# Doubling the permittivity of a capacitor film

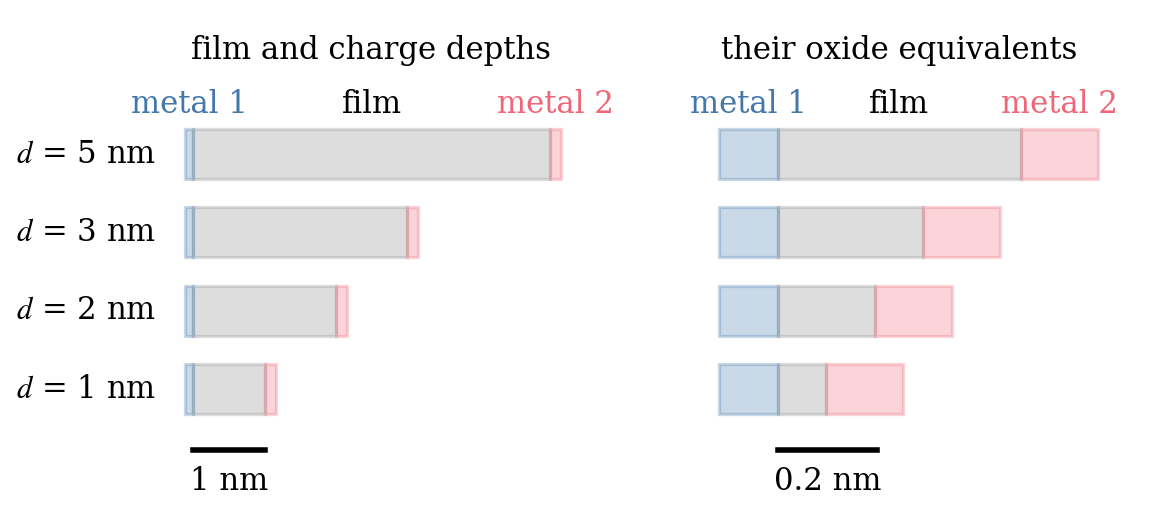

Each row is a planar capacitor: an insulating film of thickness $d$ between two thick metals. The coloured strips on the left show the mean depth of the charge inside each metal. On the right, each piece is redrawn as the thickness of silicon dioxide that would take the same voltage at the same stored charge.

The lengths come from a free-electron model with linear screening. The relative permittivity is assumed to be 40 in the film, roughly as in zirconia, and 4 in the background of both metals.

**Suppose the film's permittivity is doubled to 80, with its thickness and the metals unchanged. By how much does the capacitance rise in the top row and in the bottom row?**

| | $d$ = 5 nm | $d$ = 1 nm |
|---|---|---|
| **A** | 100% | 100% |
| **B** | 90% | 65% |
| **C** | 50% | 50% |
| **D** | 50% | 15% |

## Answer: D

At fixed charge, the total length of a right-hand bar is proportional to the voltage, so capacitance goes as one over that length. Doubling the permittivity halves the grey piece and leaves the coloured ones alone. In the top bar, half the grey is about a third of the total length, and the capacitance rises by a factor of about $1/(1-1/3)=1.5$. In the bottom bar it is only about an eighth, which gives $1/(1-1/8)\approx1.14$.

**Why not A?** It would require bars that are entirely grey, as with perfect metals that hold their charge exactly at the surface.

**Why not B?** These numbers follow from halving the grey pieces on the left. Those lengths are geometric, and voltage depends on length divided by permittivity. With 4 in the metals against 40 in the film, a nanometre of charge depth costs as much voltage as ten nanometres of film.

**Why not C?** It treats the metals' part as a fixed fraction of the total. On the right, the blue and pink pieces keep the same length from row to row, so their fraction grows as the film thins.

## Where the balance tips

Find the right-hand bar whose grey part nearly equals blue and pink together. There, doubling the permittivity gains about a third. For films much thicker than this, the metals become a small correction; for much thinner ones, they set most of the capacitance and a better insulator gains little.

The crossover thickness belongs to these assumed metals, and real surfaces could shift it either way. The two thinnest films show the scaling only: as memory cells, they would lose their charge by tunnelling.